Angular resistance of a tunnel junction: read head about the orthogonal state

PROBLEM

A model read head has one square tunnel junction between a fixed reference layer and a free layer. Each layer is uniformly magnetised. θ is the angle between the two magnetisations: θ = 0 is parallel (P), θ = π (in radians) is antiparallel (AP). At zero signal θ = π/2. The signal field turns the free layer by up to δ₀ = 20° to either side.

Data:
– junction side: L = 40 nm
– resistance-area product in the P state: RA = 0.5 Ω µm² (assumed)
– magnetoresistance ratio: TMR = (R_AP − R_P)/R_P = 120 % (assumed)
– feed 1: constant current I = 0.1 mA
– feed 2: constant voltage V = 50 mV

Premises: the junction is the whole resistance of the circuit, and its resistance at fixed θ does not depend on the bias. Tunnelling conserves spin.

Find:
(a) R(θ) in terms of R_P and R_AP.
(b) The resistance at zero signal, compared with the arithmetic mean of R_P and R_AP.
(c) The resistance at both ends of the rotation, and the voltage signal for feed 1.
(d) The current signal for feed 2.
(e) The rotation at which R would equal the arithmetic mean.

SOLUTION

(a) The angular law

Step 1: spin overlap. Let |+⟩ and |−⟩ be the majority and minority spin states of the reference layer. The free layer has its spin axis turned by θ, so its states are

|+′⟩ = cos(θ/2)|+⟩ + sin(θ/2)|−⟩
|−′⟩ = −sin(θ/2)|+⟩ + cos(θ/2)|−⟩

Squared overlaps:
majority–majority and minority–minority: cos²(θ/2)
majority–minority and minority–majority: sin²(θ/2)

Step 2: conductance. Take one orbital tunnelling matrix element t for all pairs of states, treated to lowest order. Take densities of states D constant over the bias and thermal windows. Indexes 1 and 2 label the layers, + and − majority and minority. Fermi's golden rule, summed over the four spin channels, gives

G(θ) = K [(D₁₊D₂₊ + D₁₋D₂₋) cos²(θ/2) + (D₁₊D₂₋ + D₁₋D₂₊) sin²(θ/2)]

with K = 2πe²|t|²/ħ. Setting θ = 0 leaves the first bracket, so it is G_P/K. Setting θ = π leaves the second, so it is G_AP/K. Hence

G(θ) = G_P cos²(θ/2) + G_AP sin²(θ/2)
     = (G_P + G_AP)/2 + [(G_P − G_AP)/2] cos θ

The conductance is linear in cos θ.

Step 3: invert. Put G_P = 1/R_P and G_AP = 1/R_AP over the common denominator 2R_P R_AP:

G(θ) = [R_P + R_AP + (R_AP − R_P) cos θ] / (2R_P R_AP)

R(θ) = 2R_P R_AP / [R_P + R_AP + (R_AP − R_P) cos θ]

Step 4: form for the read head. Write θ = π/2 + δ, with δ > 0 towards AP. Then cos θ = −sin δ. Define

R⊥ = 2R_P R_AP/(R_P + R_AP)
a = (R_AP − R_P)/(R_AP + R_P) = TMR/(2 + TMR)

Division of numerator and denominator by R_P + R_AP gives

R(δ) = R⊥/(1 − a sin δ)

(b) Zero signal

Area: L² = (40 nm)² = 0.00160 µm²
R_P = RA/L² = 312.5 Ω
R_AP = R_P (1 + TMR) = 687.5 Ω
a = 0.375

At δ = 0 the resistance is R⊥, the harmonic mean of R_P and R_AP:

R⊥ = 429.7 Ω

The arithmetic mean is

R̄ = (R_P + R_AP)/2 = 500.0 Ω

The difference follows from the two definitions:

R̄ − R⊥ = (R_AP − R_P)²/[2(R_P + R_AP)] = 70.3 Ω

Relative to R⊥ this is a²/(1 − a²) = 16.4 %. Taking R̄ as the zero-signal resistance would overstate it by that fraction. The mean of the end values belongs to the conductance: G(π/2) = (G_P + G_AP)/2.

(c) Ends of the rotation, constant current

sin δ₀ = 0.342, so a sin δ₀ = 0.128.

Towards AP: R(+δ₀) = R⊥/(1 − a sin δ₀) = 492.9 Ω
Towards P: R(−δ₀) = R⊥/(1 + a sin δ₀) = 380.8 Ω

Changes from zero signal:

R(+δ₀) − R⊥ = R⊥ a sin δ₀/(1 − a sin δ₀) = 63.2 Ω
R⊥ − R(−δ₀) = R⊥ a sin δ₀/(1 + a sin δ₀) = 48.8 Ω

Equal rotations give unequal steps. Their ratio is

(1 + a sin δ₀)/(1 − a sin δ₀) = 1.29

Multiply by I = 0.1 mA (1 mA × 1 Ω = 1 mV):

zero-signal voltage: I R⊥ = 43.0 mV
step towards AP: +6.32 mV
step towards P: −4.88 mV
peak-to-peak signal: 11.2 mV

The midpoint of the two end voltages lies above the zero-signal voltage by

I R⊥ a² sin²δ₀/(1 − a² sin²δ₀) = 0.719 mV

(d) Constant voltage

The current follows the conductance:

I(δ) = V/R(δ) = (V/R⊥)(1 − a sin δ)

Zero-signal current: V/R⊥ = 0.116 mA
Change at δ = +δ₀: −(V/R⊥) a sin δ₀ = −0.0149 mA
Change at δ = −δ₀: +0.0149 mA

The two steps are equal and opposite, because sin δ is odd in δ. The asymmetry in (c) therefore comes from inverting the conductance.

(e) Where R equals the arithmetic mean

From the definitions, R⊥/R̄ = 4R_P R_AP/(R_P + R_AP)² = 1 − a². Setting R(δ) = R̄ requires

1 − a sin δ = 1 − a², so sin δ = a

δ = arcsin a = 22.0°

This exceeds δ₀ = 20°. Since R_AP > R_P, R(δ) rises steadily from P to AP, so the head stays below R̄ throughout its rotation. Even the upper end, 492.9 Ω, is below 500.0 Ω.

The curve of R(δ) meets the arithmetic mean R̄ just outside the working range ±δ₀, on the AP side. It is drawn for the full rotation from P (left edge) to AP (right edge), with R_P = 312.5 Ω and R_AP = 687.5 Ω held fixed. Within the working range it climbs more steeply towards AP than towards P, which gives the unequal steps of (c).

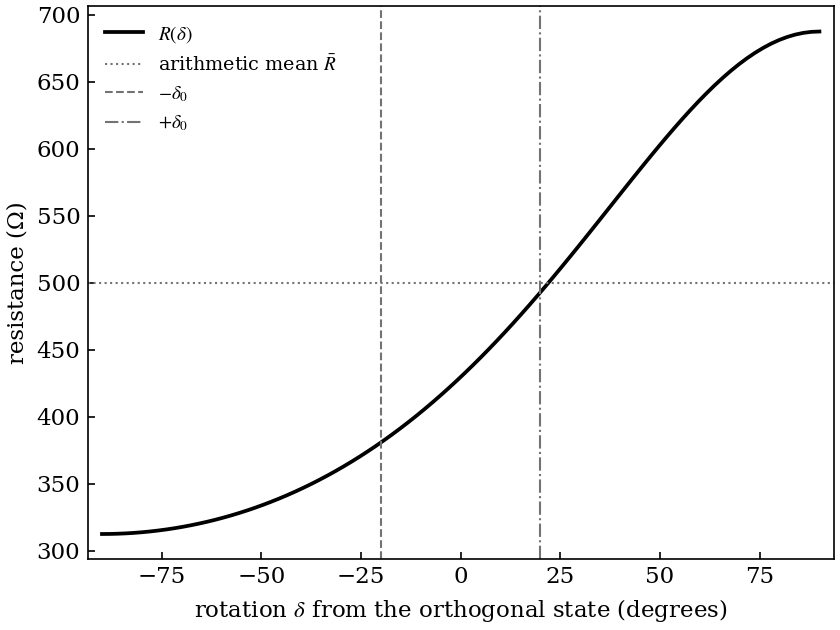

RESULT

R(θ) = 2R_P R_AP/[R_P + R_AP + (R_AP − R_P) cos θ]. For the model head, R(π/2) = 429.7 Ω, and a rotation of ±20° spans 380.8 Ω to 492.9 Ω.